# The Sugano–Shulman decomposition of $10Dq$

I want the cubic splitting of a $d$ shell as a diagonal (ionic) term plus one term for each kind of ligand orbital. Each ligand term splits into an overlap part, a covalent part due to the transfer of ligand amplitude to the metal, and their cross part.

## 1. Premises and conventions

**P1. Hamiltonian.** A metal ion sits at the origin, and six identical ligands sit at distance $R$ on the $\pm x$, $\pm y$, $\pm z$ axes. The electrons move independently under a fixed, real, spin-independent one-electron Hamiltonian $h$ with the symmetry $O_h$.

**P2. Basis.** I use five real metal $d$ orbitals with a common radial function, and one $2s$ and three $2p$ orbitals on each ligand. All are normalised and linearly independent. The $2p$ orbital along a bond is called $\sigma$, and the two perpendicular to it are called $\pi$.

**P3. Ligand block.** Different ligand orbitals, on the same or on different atoms, have zero overlap and zero matrix element of $h$ between them. Metal–ligand overlaps are kept.

**P4. Weak mixing.** Each diagonal ligand energy lies below the diagonal $d$ energy by a gap $\Delta>0$. The metal–ligand overlaps $S$ and the covalency parameters $\gamma$, defined in (3), are small quantities of a common order $\eta$. I count orders in $\eta$ at fixed gaps.

I define $10Dq$ as the energy of the metal-like $e_g$ orbital minus that of the metal-like $t_{2g}$ orbital:

$$10Dq=E(e_g)-E(t_{2g}).$$

By P1 this is the energy needed to move one electron from the second orbital to the first. I choose the ligand phases so that the overlaps $S$ are positive.

## 2. Reduction by symmetry

The $d$ orbitals span $e_g+t_{2g}$. The six $2s$ orbitals span $a_{1g}+e_g+t_{1u}$, and so do the six $\sigma$ orbitals. The twelve $\pi$ orbitals span $t_{1g}+t_{2g}+t_{1u}+t_{2u}$. Since $h$ is invariant under $O_h$, neither $h$ nor the overlap connects different irreducible representations, or different rows of one. Each $e_g$ orbital therefore mixes with two ligand combinations, $\chi_s$ and $\chi_\sigma$, and each $t_{2g}$ orbital mixes with one, $\chi_\pi$. I call $i=s,\sigma,\pi$ the three channels.

To express the matrix elements through those of a single bond, I resolve the $e_g$ functions about the bond axis. With equally normalised angular polynomials, the resolution about $x$ is

$$\tfrac{\sqrt3}{2}(x^2-y^2)=\tfrac{\sqrt3}{2}\left[\tfrac12(3x^2-r^2)\right]-\tfrac12\left[\tfrac{\sqrt3}{2}(y^2-z^2)\right],$$

$$\tfrac12(3z^2-r^2)=-\tfrac12\left[\tfrac12(3x^2-r^2)\right]-\tfrac{\sqrt3}{2}\left[\tfrac{\sqrt3}{2}(y^2-z^2)\right].$$

The first bracket has $\sigma$ character about $x$, and the second has $\delta$ character. A quarter turn about $x$ reverses the second and leaves unchanged both $h$ and the $2s$ and $\sigma$ orbitals on that axis. The $\delta$ part thus has no overlap or coupling with these orbitals.

Let $S_i^0$ and $h_i^0$ be the overlap and the element of $h$ between one ligand orbital and the $d$ orbital of matching character about that bond. Write $\phi_j$ for the $2s$ or the $\sigma$ orbital on ligand $j$. The partner of $d_{x^2-y^2}$ is

$$\chi=\tfrac12(\phi_{x}+\phi_{-x}-\phi_{y}-\phi_{-y}),$$

which is normalised by P3. Each of its four terms contributes $\tfrac12\cdot\tfrac{\sqrt3}{2}$ times the single-bond integral. The partner of $d_{xy}$ is half the sum of the four $\pi$ orbitals that lie in the $xy$ plane, each signed to overlap positively with $d_{xy}$. Each of these contributes $\tfrac12$ times the single-bond integral. With $S_i=\langle d|\chi_i\rangle$ and $h_{di}=\langle d|h|\chi_i\rangle$,

$$S_{s,\sigma}=\sqrt3\,S^0_{s,\sigma},\quad h_{ds,d\sigma}=\sqrt3\,h^0_{s,\sigma},\qquad S_\pi=2S_\pi^0,\quad h_{d\pi}=2h^0_\pi. \tag{1}$$

By P3 the diagonal element $h_{ii}=\langle\chi_i|h|\chi_i\rangle$ equals that of a single ligand orbital. I denote the two diagonal $d$ energies by $h_{dd}^{e}$ and $h_{dd}^{t}$.

## 3. One metal orbital and one ligand combination

I first solve a block with one $d$ orbital and one combination $\chi$, which is the whole $t_{2g}$ problem. Its elements are $h_{dd}$, $h_{LL}$, $h_{dL}$ and $S$, and its gap is $\Delta=h_{dd}-h_{LL}$. I write the antibonding and bonding orbitals as

$$\psi_a=N(d-\tilde\lambda\chi),\qquad \psi_b=N'(\chi+\tilde\gamma d),$$

with $N^{-2}=1-2\tilde\lambda S+\tilde\lambda^2$ and $N'^{-2}=1+2\tilde\gamma S+\tilde\gamma^2$. The tildes mark coefficients that have not been expanded in $\eta$.

### The coefficients

In a two-dimensional space, two orthogonal vectors with no element of $h$ between them are the eigenvectors. The conditions $\langle\psi_a|\psi_b\rangle=0$ and $\langle\psi_a|h|\psi_b\rangle=0$ read

$$S(1-\tilde\lambda\tilde\gamma)+\tilde\gamma-\tilde\lambda=0,\qquad h_{dL}(1-\tilde\lambda\tilde\gamma)+\tilde\gamma h_{dd}-\tilde\lambda h_{LL}=0. \tag{2}$$

Put $\kappa=1-\tilde\lambda\tilde\gamma$. The first condition becomes $\tilde\lambda=\tilde\gamma+\kappa S$. Inserting this in the second gives

$$\kappa\,(h_{dL}-Sh_{LL})+\tilde\gamma\Delta=0.$$

Hence $\tilde\gamma=\kappa\gamma$ and $\tilde\lambda=\kappa\lambda$, where I define

$$\gamma=\frac{Sh_{LL}-h_{dL}}{h_{dd}-h_{LL}},\qquad \lambda=\gamma+S=\frac{Sh_{dd}-h_{dL}}{h_{dd}-h_{LL}}. \tag{3}$$

The definition of $\kappa$ now reads $\kappa=1-\lambda\gamma\kappa^2$. The root that tends to 1 as the mixing vanishes is

$$\kappa=\frac{2}{1+\sqrt{1+4\lambda\gamma}}=1-\lambda\gamma+O(\eta^4). \tag{4}$$

It is real, because $1+4\lambda\gamma=(2\gamma+S)^2+1-S^2$ and linear independence requires $S^2<1$. The true coefficients therefore equal $\lambda$ and $\gamma$ up to terms of order $\eta^3$. To that accuracy, orthogonality says that the antibonding coefficient is the bonding coefficient plus the overlap.

A shift of the energy zero by a constant $C$ adds $C$ to $h_{dd}$ and $h_{LL}$, and adds $CS$ to $h_{dL}$. The shift cancels in (3), so $\gamma$, $\lambda$ and $\Delta$ are independent of the energy zero, although $h_{dL}$ is not.

### The energies

Projecting $(h-E_a)\psi_a$ on $d$ and on $\chi$ and setting both projections to zero gives

$$h_{dd}-\tilde\lambda h_{dL}=E_a(1-\tilde\lambda S),\qquad h_{dL}-\tilde\lambda h_{LL}=E_a(S-\tilde\lambda).$$

I add $\tilde\lambda$ times the second equation to the first. Both $h_{dL}$ and $S$ drop out, leaving $h_{dd}-\tilde\lambda^2h_{LL}=E_a(1-\tilde\lambda^2)$. For the bonding orbital the projections are

$$h_{LL}+\tilde\gamma h_{dL}=E_b(1+\tilde\gamma S),\qquad h_{dL}+\tilde\gamma h_{dd}=E_b(S+\tilde\gamma),$$

and I subtract $\tilde\gamma$ times the second from the first. The results are

$$E_a=h_{dd}+\frac{\tilde\lambda^2}{1-\tilde\lambda^2}\,\Delta,\qquad E_b=h_{LL}-\frac{\tilde\gamma^2}{1-\tilde\gamma^2}\,\Delta. \tag{5}$$

To second order in $\eta$, the $d$ level rises by $\lambda^2\Delta$ and the ligand level falls by $\gamma^2\Delta$.

## 4. Several channels acting on one metal orbital

The $e_g$ block contains two ligand combinations, so I have to show that their effects add. I take

$$\psi_a=N\Big(d-\sum_i\tilde\lambda_i\chi_i\Big),$$

and define $\Delta_i=h_{dd}-h_{ii}$, $\gamma_i$ and $\lambda_i$ channel by channel as in (3). By P3 the $\chi_i$ are orthonormal and uncoupled. Projection of the eigenvalue equation on $\chi_i$ and on $d$ then gives

$$\tilde\lambda_i=\frac{ES_i-h_{di}}{E-h_{ii}},\qquad E-h_{dd}=\sum_i\tilde\lambda_i\,(ES_i-h_{di}).$$

Let $w=E-h_{dd}$ be the rise of the level. Then $E-h_{ii}=\Delta_i+w$, and (3) gives $ES_i-h_{di}=S_i(\Delta_i+w)+\gamma_i\Delta_i$. Eliminating $\tilde\lambda_i$ and expanding the square, I obtain

$$w=\sum_i\left[S_i^2(\Delta_i+w)+2S_i\gamma_i\Delta_i+\frac{\gamma_i^2\Delta_i^2}{\Delta_i+w}\right]. \tag{6}$$

No expansion in $\eta$ has been made so far. At $w=0$ the right side has the value

$$w_2=\sum_i(S_i+\gamma_i)^2\Delta_i=\sum_i\lambda_i^2\Delta_i\ge0.$$

For $w\ge0$, the left side minus the right side has a slope of at least $1-\sum_iS_i^2$. This is the squared norm of the part of $d$ orthogonal to the $\chi_i$, and it is positive by P2. Equation (6) therefore has one non-negative root, and that root obeys

$$0\le w\le\frac{w_2}{1-\sum_iS_i^2}.$$

The root is of order $\eta^2$, so it belongs to the level that joins $h_{dd}$ when the mixing is switched off.

To separate the orders I use the identity

$$\frac{\Delta_i^2}{\Delta_i+w}=\Delta_i-w+\frac{w^2}{\Delta_i+w},$$

which turns (6) into

$$w=w_2+w\sum_i(S_i^2-\gamma_i^2)+w^2\sum_i\frac{\gamma_i^2}{\Delta_i+w}.$$

The three terms are of order $\eta^2$, $\eta^4$ and $\eta^6$. Replacing $w$ by $w_2$ in the middle term changes it at order $\eta^6$, so

$$w=w_2+w_4+O(\eta^6),\qquad w_4=w_2\sum_i(S_i^2-\gamma_i^2). \tag{7}$$

The channels add at second order, and products between different channels first enter at fourth order. For a single channel, (4) and (5) give $w=\lambda^2\Delta\,(1-2\lambda\gamma+\lambda^2)+O(\eta^6)$. This agrees with (7), since $\lambda(\lambda-2\gamma)=S^2-\gamma^2$.

## 5. The decomposition

I apply (7) to the $e_g$ block with $i=s,\sigma$ and to the $t_{2g}$ block with $i=\pi$. The gaps are

$$\Delta_s=h_{dd}^e-h_{ss},\qquad\Delta_\sigma=h_{dd}^e-h_{\sigma\sigma},\qquad\Delta_\pi=h_{dd}^t-h_{\pi\pi}.$$

I call the difference of the diagonal $d$ energies the ionic term, $D_{\rm ion}=h_{dd}^e-h_{dd}^t$. Subtracting the two levels gives

$$\boxed{10Dq=D_{\rm ion}+\lambda_s^2\Delta_s+\lambda_\sigma^2\Delta_\sigma-\lambda_\pi^2\Delta_\pi+O(\eta^4),\qquad\lambda_i^2=S_i^2+2S_i\gamma_i+\gamma_i^2.} \tag{8}$$

This is the Sugano–Shulman decomposition, valid under P1–P4. Each channel raises its own $d$ level. The $\pi$ channel has a minus sign because the level it raises is the one being subtracted.

Collecting (8) by mechanism gives $10Dq=D_{\rm ion}+D_{SS}+D_{S\gamma}+D_{\gamma\gamma}+O(\eta^4)$, with

$$\begin{aligned}D_{SS}&=S_s^2\Delta_s+S_\sigma^2\Delta_\sigma-S_\pi^2\Delta_\pi,\\ D_{S\gamma}&=2\,(S_s\gamma_s\Delta_s+S_\sigma\gamma_\sigma\Delta_\sigma-S_\pi\gamma_\pi\Delta_\pi),\\ D_{\gamma\gamma}&=\gamma_s^2\Delta_s+\gamma_\sigma^2\Delta_\sigma-\gamma_\pi^2\Delta_\pi.\end{aligned} \tag{9}$$

The two-orbital solution fixes the meaning of each part.

- **Overlap part.** If $\gamma=0$, the bonding orbital is the pure ligand function $\chi$, and the antibonding orbital is proportional to $d-S\chi$. The rise $S^2\Delta$ is then the second-order cost of making $d$ orthogonal to the ligand orbital.
- **Covalent part.** If $S=0$, then $\lambda=\gamma=-h_{dL}/\Delta$, and the rise is $\gamma^2\Delta=h_{dL}^2/\Delta$. For any $S$, (5) shows that at second order this part is matched by an equal fall of the bonding level.
- **Cross part.** The term $2S\gamma\Delta$ needs both overlap and covalency. With $S>0$ it is positive when $h_{dL}<Sh_{LL}$. Reversing the phase of $\chi$ reverses both $S$ and $\gamma$, so the term does not depend on my phase convention.

I can also write (8) per bond. Define $e_i=(S_i^0h_{dd}-h_i^0)^2/\Delta_i$, using the diagonal $d$ energy of the appropriate block. Equations (1) and (3) then give the angular overlap form

$$10Dq=D_{\rm ion}+3(e_s+e_\sigma)-4e_\pi+O(\eta^4). \tag{10}$$

## 6. The ionic term for point charges

Equation (8) holds whatever the value of $D_{\rm ion}$. To evaluate this term I add a premise.

**P5. Point charges.** In the diagonal $d$ elements, the non-spherical part of $h$ is that of the electrostatic energy due to six point charges $-Qq_e$ at the ligand sites, where $q_e$ is the elementary charge. For this integral the $d$ density is taken to lie inside $r<R$.

The ligand $j$ then contributes the potential energy

$$\frac{Qq_e^2}{4\pi\varepsilon_0}\sum_k\frac{r^k}{R^{k+1}}P_k(\cos\theta_j),$$

where $\theta_j$ is measured from its bond. A $d$ density is an even polynomial of degree four in the direction cosines, so the terms that survive averaging are $k=0,2,4$. The term $k=0$ shifts all five orbitals equally.

With $u=\cos\theta_j$, the azimuthally averaged densities of $\sigma$, $\pi$ and $\delta$ character are proportional to $(3u^2-1)^2$, $u^2(1-u^2)$ and $(1-u^2)^2$. Integration over $-1\le u\le1$ gives these averages:

| Character | $\langle P_2\rangle$ | $\langle P_4\rangle$ |
|---|---|---|
| $\sigma$ | $2/7$ | $2/7$ |
| $\pi$ | $1/7$ | $-4/21$ |
| $\delta$ | $-2/7$ | $1/21$ |

The potential of one ligand is axially symmetric and does not mix these characters, so I need the total weight of each over the six bonds. By Section 2, $d_{x^2-y^2}$ has $\sigma$ weight $4\cdot\tfrac34=3$, and the remaining weight 3 is $\delta$. The orbital $d_{xy}$ is $\pi$ for four ligands and $\delta$ for two.

The $k=2$ sums vanish for both orbitals. The $k=4$ sums are $3\cdot\tfrac27+3\cdot\tfrac1{21}=1$ for $e_g$ and $-4\cdot\tfrac4{21}+2\cdot\tfrac1{21}=-\tfrac23$ for $t_{2g}$. Their difference gives

$$D_{\rm ion}=\frac53\,\frac{Qq_e^2}{4\pi\varepsilon_0}\,\frac{\langle r^4\rangle}{R^5}. \tag{11}$$

## 7. Numerical illustration: a model of $\mathrm{MnF_6^{4-}}$ in $\mathrm{RbMnF_3}$

I model the $\mathrm{MnF_6^{4-}}$ unit as a regular octahedron obeying P1–P5, with manganese $3d$ and fluorine $2s$, $2p$ orbitals. Every parameter is assumed, so the results belong to this model and are not measured properties of the crystal.

I assume $Q$ = 1, $R$ = 2.1 Å and $\langle r^4\rangle$ = 0.4 Å⁴. Equation (11) gives $D_{\rm ion}$ = 0.235 eV. I put the energy zero at the mean of the five diagonal $d$ energies, so that $h_{dd}^e=\tfrac35D_{\rm ion}$ and $h_{dd}^t=-\tfrac25D_{\rm ion}$. On this scale I assume the following ligand energies and single-bond integrals:

| Channel | $h_{ii}$ (eV) | $S_i^0$ | $h_i^0$ (eV) |
|---|---|---|---|
| $s$ | −25 | 0.04 | −1.2 |
| $\sigma$ | −8 | 0.06 | −1.3 |
| $\pi$ | −7 | 0.04 | −0.5 |

Equations (1) and (3) give the gaps and mixing parameters, and the definition before (10) gives the energies per bond:

| Channel | $\Delta_i$ (eV) | $S_i$ | $\gamma_i$ | $\lambda_i$ | $e_i$ (eV) |
|---|---|---|---|---|---|
| $s$ | 25.1 | 0.0693 | 0.0138 | 0.0831 | 0.0578 |
| $\sigma$ | 8.14 | 0.104 | 0.174 | 0.278 | 0.210 |
| $\pi$ | 6.91 | 0.0800 | 0.0637 | 0.144 | 0.0357 |

The contributions to $10Dq$ follow, in eV and with the signs they carry in (8). The last row contains the three sums (9) and their total.

| Channel | $S^2$ part | $2S\gamma$ part | $\gamma^2$ part | Total |
|---|---|---|---|---|
| $s$ | 0.121 | 0.048 | 0.005 | 0.173 |
| $\sigma$ | 0.088 | 0.295 | 0.248 | 0.631 |
| $\pi$ | -0.044 | -0.070 | -0.028 | -0.143 |
| Sum | 0.164 | 0.273 | 0.225 | 0.662 |

Adding the ionic term gives $10Dq$ = 0.897 eV at second order, which corresponds to 7230 cm⁻¹.

To measure the truncation error, I solve the $3\times3$ and $2\times2$ generalised eigenvalue problems without expansion and find 0.887 eV. The second-order value is higher by 1.1 %. Including the terms $w_4$ of (7) gives 0.884 eV, which is closer to the unexpanded result.

In this model the ionic term supplies 26 % of the second-order splitting, and the overlap parts supply 18 %. The parts containing $\gamma$ supply the remaining 55 %, more than half. The $\sigma$ channel is the largest of the four terms in (8), and its cross part is its largest piece. The $s$ channel comes mostly from overlap. Although $\lambda_s$ is smaller than $\lambda_\pi$, the larger gap $\Delta_s$ makes the $s$ term outweigh the negative $\pi$ term.

The plot below shows $10Dq$, the ionic term and the three sums (9) as I vary $h_\sigma^0$ with all other assumed parameters fixed, ending on the right at $h_\sigma^0=S_\sigma^0h_{\sigma\sigma}$ = −0.48 eV, where $\gamma_\sigma$ vanishes. As $h_\sigma^0$ becomes more negative, the ionic and overlap parts stay constant, the cross part grows linearly, and the covalent part grows quadratically and eventually becomes the largest. The second-order sum (8) stays close to the unexpanded result as far as the assumed value of −1.3 eV and overestimates it increasingly at stronger coupling.

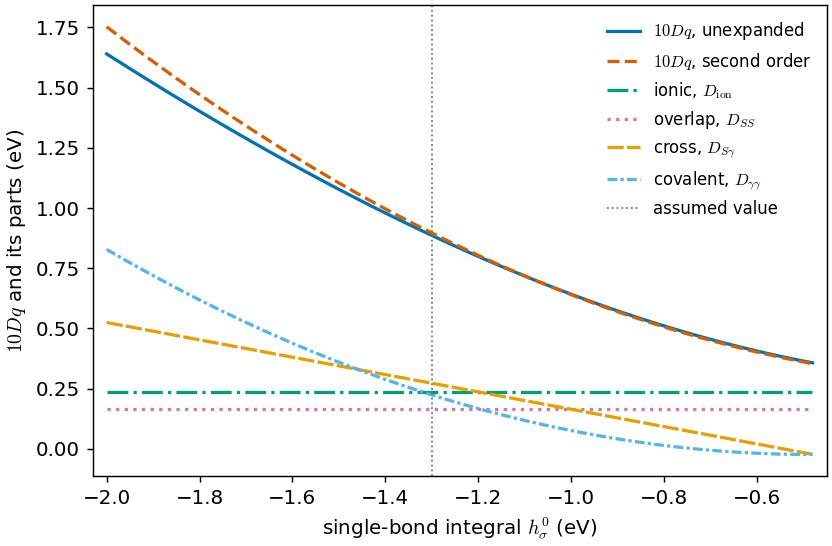

